\section{Limits and scaling of growth rate in fast spatial ALD}

\subsection{Model and steady state}

A substrate passes periodically through a zone of precursor A, a purge zone, a zone of precursor B and a second purge zone. One pass takes the period $T$. The zones of A and B take up fractions $f_A$ and $f_B$ of it, with $f_A+f_B=f\le 1$ set by the reactor geometry and independent of $T$. The premises are that purging keeps A and B apart at every $T$ considered, that the reactions are irreversible, and that each site reacts independently at a constant rate while exposed. An exposure then converts the fractions
\begin{equation}
a=1-e^{-x},\quad b=1-e^{-y},\quad x=\frac{f_AT}{t_A},\quad y=\frac{f_BT}{t_B}
\label{eq:conv}
\end{equation}
of the sites open to A and to B, where $t_A$ and $t_B$ are the Langmuir times.

Let $\theta$ be the fraction of sites open to A at the start of a cycle; the others are open to B. After A, the fraction $\theta(1-a)$ is still open to A. After B, the fraction is $\theta(1-a)+b[1-\theta(1-a)]$. Setting this equal to $\theta$ gives $\theta=b/(a+b-ab)$. If $G_0$ is the thickness added per cycle at full conversion, the steady growth per cycle is
\begin{equation}
G=G_0a\theta=\frac{G_0\,ab}{a+b-ab}.
\label{eq:gpc}
\end{equation}
A deviation of $\theta$ from its steady value shrinks by the factor $(1-a)(1-b)=e^{-(x+y)}$ per cycle. The transient therefore decays with the time constant $T/(x+y)=(f_A/t_A+f_B/t_B)^{-1}$, which does not depend on $T$.

\subsection{Dimensionless form and ceiling}

The rate $R=G/T$ depends on $G_0,t_A,t_B,T,f_A,f_B$. Dimensional analysis leaves $RT/G_0$ as a function of $T/t_A$, $T/t_B$, $f_A$ and $f_B$. Equation~\eqref{eq:conv} reduces these four arguments to two. Since $1/(1-e^{-x})=\tfrac12[1+\coth(x/2)]$,
\begin{equation}
\frac{RT}{G_0}=\frac{2}{\coth(x/2)+\coth(y/2)}
=\frac{2\sinh(x/2)\sinh(y/2)}{\sinh[(x+y)/2]}.
\label{eq:master}
\end{equation}
With $h(z)=z\coth z$ this reads
\begin{equation}
\frac{G_0}{R}=\frac{t_A}{f_A}\,h\!\left(\frac x2\right)+\frac{t_B}{f_B}\,h\!\left(\frac y2\right).
\label{eq:series}
\end{equation}
The derivative $h'(z)=(\tfrac12\sinh 2z-z)/\sinh^2z$ is positive for $z>0$, and $h(0^+)=1$. At fixed fractions $R$ thus rises steadily as $T$ is shortened, and it stays below its limit
\begin{equation}
R_0=\frac{G_0}{t_A/f_A+t_B/f_B}.
\label{eq:fast}
\end{equation}

\subsection{Short and long periods}

For small $z$, $h(z)=1+z^2/3+O(z^4)$. Inserting this in \eqref{eq:series} gives
\begin{equation}
R=R_0\left[1-\frac{f_Af_BT^2}{12\,t_At_B}+O(T^4)\right].
\label{eq:short}
\end{equation}
There is no term linear in $T$.

For large $x$ and $y$, expansion of \eqref{eq:gpc} gives the saturated regime
\begin{equation}
R=\frac{G_0}{T}\left[1-e^{-x}-e^{-y}+O\big((e^{-x}+e^{-y})^2\big)\right].
\label{eq:long}
\end{equation}
If A alone saturates, $G=G_0b\,[1-b\,e^{-x}+O(e^{-2x})]$, and B controls the growth. Exchanging the labels gives the opposite case.

The leading forms $R_0$ and $G_0/T$ cross at
\begin{equation}
T^*=\frac{t_A}{f_A}+\frac{t_B}{f_B}.
\label{eq:cross}
\end{equation}
The two terms are the periods at which $x=1$ and $y=1$, where the linear laws $a=x$ and $b=y$ meet full conversion.

\subsection{Zone split}

Write $f_A=\varphi f$, $f_B=(1-\varphi)f$, $S=\sqrt{t_A}+\sqrt{t_B}$ and $\varphi_0=\sqrt{t_A}/S$. Completing the square gives
\begin{equation}
\frac{t_A}{\varphi}+\frac{t_B}{1-\varphi}
=S^2\left[1+\frac{(\varphi-\varphi_0)^2}{\varphi(1-\varphi)}\right].
\label{eq:square}
\end{equation}
The minimum lies at $\varphi=\varphi_0$, so that
\begin{equation}
R^*=\frac{G_0f}{(\sqrt{t_A}+\sqrt{t_B})^2},\qquad
\frac{f_A}{f_B}=\sqrt{\frac{t_A}{t_B}}.
\label{eq:best}
\end{equation}
Because $R<R_0\le R^*$ for every period and split, $R^*$ is the growth-rate ceiling at given $f$, approached as $T\to0$.

As one zone share tends to zero, the starved reactant controls the limit \eqref{eq:fast}:
\begin{equation}
R_0=\begin{cases}
\dfrac{G_0f\varphi}{t_A}\left[1-\dfrac{t_B}{t_A}\varphi+O(\varphi^2)\right], & \varphi\to0,\\[2ex]
\dfrac{G_0f\epsilon}{t_B}\left[1-\dfrac{t_A}{t_B}\epsilon+O(\epsilon^2)\right], & \epsilon=1-\varphi\to0.
\end{cases}
\label{eq:starved}
\end{equation}
The leading forms cross at $\varphi=t_A/(t_A+t_B)$, the split with equal conversions. There $R_0=G_0f/[2(t_A+t_B)]$, the same value as for equal zones, $\varphi=1/2$.

At finite $T$, the best split minimizes $\coth(x/2)+\coth(y/2)$ at fixed $t_Ax+t_By=fT$. Both terms are convex, so the stationary point is the minimum:
\begin{equation}
\sqrt{t_A}\,\sinh\frac{\varphi fT}{2t_A}
=\sqrt{t_B}\,\sinh\frac{(1-\varphi)fT}{2t_B}.
\label{eq:finite}
\end{equation}
Expanding the hyperbolic sines to third order gives, for short periods,
\begin{equation}
\varphi=\varphi_0-\frac{f^2T^2(\sqrt{t_B}-\sqrt{t_A})}{24\sqrt{t_At_B}\,S^3}+O(T^4).
\label{eq:smallsplit}
\end{equation}
For long periods the growing exponentials give $x-y\to\ln(t_B/t_A)$, hence
\begin{equation}
\varphi\simeq\frac{t_A}{t_A+t_B}\left[1+\frac{t_B}{fT}\ln\frac{t_B}{t_A}\right].
\label{eq:largesplit}
\end{equation}
The square-root rule thus passes into a linear rule. For $t_A\ne t_B$, equating \eqref{eq:largesplit} to $\varphi_0$ places this crossover at
\begin{equation}
T_c=\frac{\sqrt{t_At_B}\,S}{f(\sqrt{t_B}-\sqrt{t_A})}\ln\frac{t_B}{t_A}.
\label{eq:splitcross}
\end{equation}

\subsection{Reaction times and exposed fraction}

With $r=t_B/t_A$, the ceiling is $R^*=(G_0f/t_A)(1+\sqrt r)^{-2}$. Its limits are
\begin{equation}
R^*=\begin{cases}
(G_0f/t_A)\,[1-2\sqrt r+O(r)], & r\to0,\\
(G_0f/t_B)\,[1-2/\sqrt r+O(1/r)], & r\to\infty.
\end{cases}
\label{eq:ratio}
\end{equation}
The leading forms cross at $r=1$, where $R^*=G_0f/(4t_A)$. The local exponents are
\begin{equation}
\frac{\partial\ln R^*}{\partial\ln t_A}=-\varphi_0,\qquad
\frac{\partial\ln R^*}{\partial\ln t_B}=-(1-\varphi_0),
\label{eq:exponents}
\end{equation}
so each reaction time weighs on the ceiling in proportion to its best zone share.

At fixed $T$ and $\varphi$, the exposed fraction enters \eqref{eq:master} through $fT$. For small $fT$ the rate is linear in $f$, with the relative correction $-\varphi(1-\varphi)f^2T^2/(12t_At_B)$. For large $fT$ it tends to $G_0/T$. At the split $\varphi_0$ the crossover is $f=S^2/T$, which is accessible if $T\ge S^2$.

\subsection{Numbers for a TiO$_2$ process}

Let A be TiCl$_4$ and B water, with $t_B=4t_A$. The model takes the assumed values $G_0=0.05$ nm, $t_A=10$ ms and $f=0.6$. Equation~\eqref{eq:best} then gives $f_A:f_B=1:2$ and a ceiling of 0.333 nm/s, or 20 nm/min. Equal zones and zones in the ratio $1:4$ both give 0.300 nm/s in the fast limit, a fraction 0.900 of the ceiling.

The growth rate $R$ is plotted against the period $T$ on logarithmic axes, at the fixed $1:2$ split with $G_0=0.05$ nm, $t_A=10$ ms, $t_B=40$ ms and $f=0.6$. It approaches the ceiling $R^*$ at short periods and the saturated form $G_0/T$ at long ones. At $T^*$, where these two limits cross, the full result lies below both, at a fraction 0.746 of the ceiling.

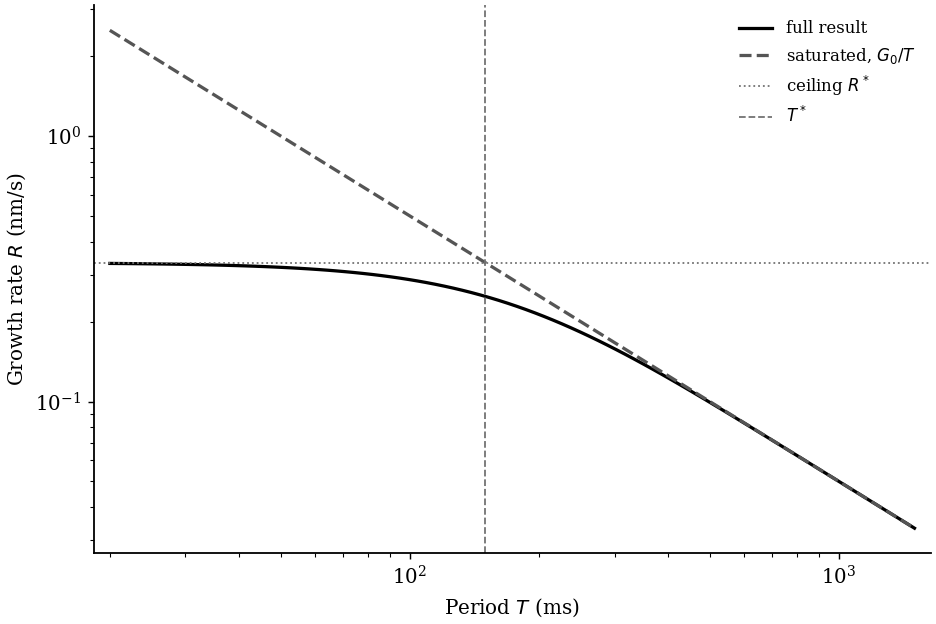

At the $1:2$ split, the rate crossover is $T^*=150$ ms and the transient time constant is 33.3 ms. The split crossover is $T_c=139$ ms. The table lists conversions and rates at the fixed $1:2$ split; its last column gives the best share $\varphi$ from \eqref{eq:finite} at the same period. The rows are a chosen short period, $T^*$ and $4T^*$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (ms) & $a$ & $b$ & $R$ (nm/s) & $R/R^*$ & best $\varphi$\\
\hline
50 & 0.632 & 0.393 & 0.320 & 0.960 & 0.327\\
150 & 0.950 & 0.777 & 0.249 & 0.746 & 0.295\\
600 & 1.00 & 0.998 & 0.0831 & 0.249 & 0.231\\
\hline
\end{tabular}
\end{center}

For the first row, the two leading terms of \eqref{eq:short} give $R/R^*=0.958$. If the water reaction is first order in its partial pressure, a fourfold pressure at fixed temperature makes $t_B=t_A$. With the split reset to $1:1$, the ceiling rises by the factor $9/4$, to 0.750 nm/s.